\section*{Roughness inheritance in spacer-defined double patterning}

\subsection*{Model}
At one position along the lines, a mandrel has edges $L$ and $R$; the next mandrel has edges $L'$ and $R'$. Each edge has standard deviation $\sigma$. The two edges of one mandrel have correlation $c$, with $-1\le c<1$, and different mandrels are independent. The spacers facing each other across the gap have thicknesses $T$ and $T'$, independent of each other and of the edges, with standard deviation $\tau$. Perfect copying means $\tau=0$.

Removing the mandrels leaves the spacers as lines. The core space $M$, the gap space $G$ and the line centre $X$ are
\begin{equation}
M=R-L,\qquad G=L'-R-T-T',\qquad X=R+\tfrac12T .
\end{equation}
The line width is $T$. $G$ is a signed width: $G\le0$ means a closed gap.

\subsection*{Scaling}
The lengths $\sigma$, $\tau$ and the mandrel pitch $P$ form two ratios, $r=\tau/\sigma$ and $\sigma/P$. The widths are linear in the edges, so $P$ shifts their means and drops out of their variances:
\begin{align}
\sigma_T&=\tau, & \sigma_X&=\sigma\sqrt{1+r^2/4},\\
\sigma_M&=\sigma\sqrt{2(1-c)}, & \sigma_G&=\sigma\sqrt{2(1+r^2)} .
\end{align}
Neighbouring spaces share one edge, which enters them with opposite signs. Hence $\mathrm{Cov}(M,G)=-\sigma^2+c\sigma^2$, and
\begin{equation}
\rho=\frac{\mathrm{Cov}(M,G)}{\sigma_M\sigma_G}=-\frac12\sqrt{\frac{1-c}{1+r^2}} .
\end{equation}
The core on the other side of the gap gives the same $\rho$. For $r=c=0$ the lines have constant width and wiggle by $\sigma$, every space has roughness $\sqrt2\,\sigma$, and $\rho=-1/2$.

\subsection*{Regimes}
\textbf{Spacer roughness.} Expanding the square roots gives:

\begin{tabular}{llll}
 & small $r$ & large $r$ & crossover\\
$\sigma_X$ & $\sigma(1+r^2/8)$ & $(\tau/2)(1+2/r^2)$ & $r=2$\\
$\sigma_G$ & $\sqrt2\,\sigma(1+r^2/2)$ & $\sqrt2\,\tau(1+1/(2r^2))$ & $r=1$\\
$\rho/\sqrt{1-c}$ & $-\frac12(1-r^2/2)$ & $-\frac1{2r}(1-1/(2r^2))$ & $r=1$
\end{tabular}

Each crossover is where the two leading terms are equal.

The plot below shows $\sigma_G/\sigma$ and $\sigma_X/\sigma$ against $r$ with their leading terms; neither ratio depends on $c$ or $P$. The leading terms meet at $r=1$ for the gap and only at $r=2$ for the line centre, so spacer roughness takes over the gap first. At each crossover the full result lies a factor $\sqrt2$ above the leading terms.

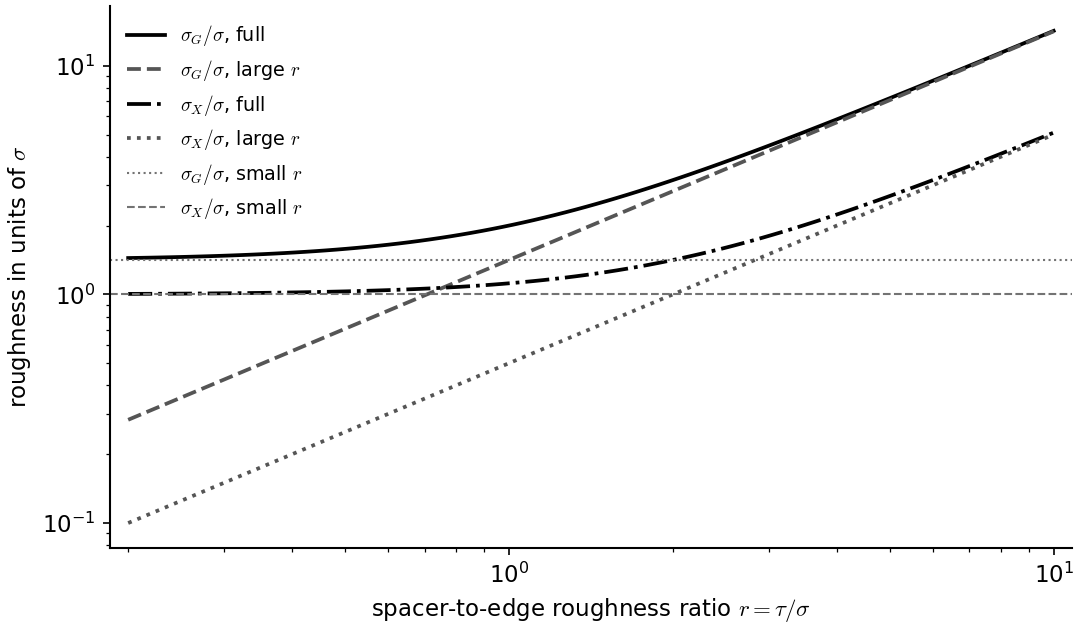

\textbf{Edge correlation.} At $r=0$ and small $c$, $\rho\simeq-\frac12(1-c/2)$. As $c\to1$ the mandrel edges move together, and both $\sigma_M$ and $\rho$ vanish as $\sqrt{1-c}$. Near $c=-1$, $\rho\simeq-\frac{1}{\sqrt2}\left[1-(1+c)/4\right]$. At $c=1/2$ the core space is as rough as a single edge.

\textbf{Pitch.} Let the mean mandrel width and spacer thickness both be $P/4$; the mean gap is then $P/4$ too. Its relative roughness is
\begin{equation}
u=\frac{4\sigma_G}{P},\qquad \Pr(G\le0)\le u^2,
\end{equation}
the bound being Chebyshev's inequality. It falls as $P^{-2}$ at large pitch and ceases to constrain closure at $u=1$, where $P=4\sigma_G$.

\subsection*{EUV resist mandrels}
Take $\sigma=$ 0.9 nm and $P=$ 36 nm, so the final pitch is 18 nm. The second column uses an assumed $\tau=$ 0.3 nm and an assumed $c=$ 0.2.

\begin{tabular}{lll}
 & $\tau=c=0$ & assumed $\tau$, $c$\\
$\sigma_T$ (nm) & 0 & 0.3\\
$\sigma_X$ (nm) & 0.9 & 0.912\\
$\sigma_M$ (nm) & 1.27 & 1.14\\
$\sigma_G$ (nm) & 1.27 & 1.34\\
$\rho$ & $-1/2$ & −0.424\\
$u$ & 0.141 & 0.149\\
$P$ at $u=1$ (nm) & 5.09 & 5.37
\end{tabular}

The assumed spacer has $r=$ 0.333, below both crossovers in $r$.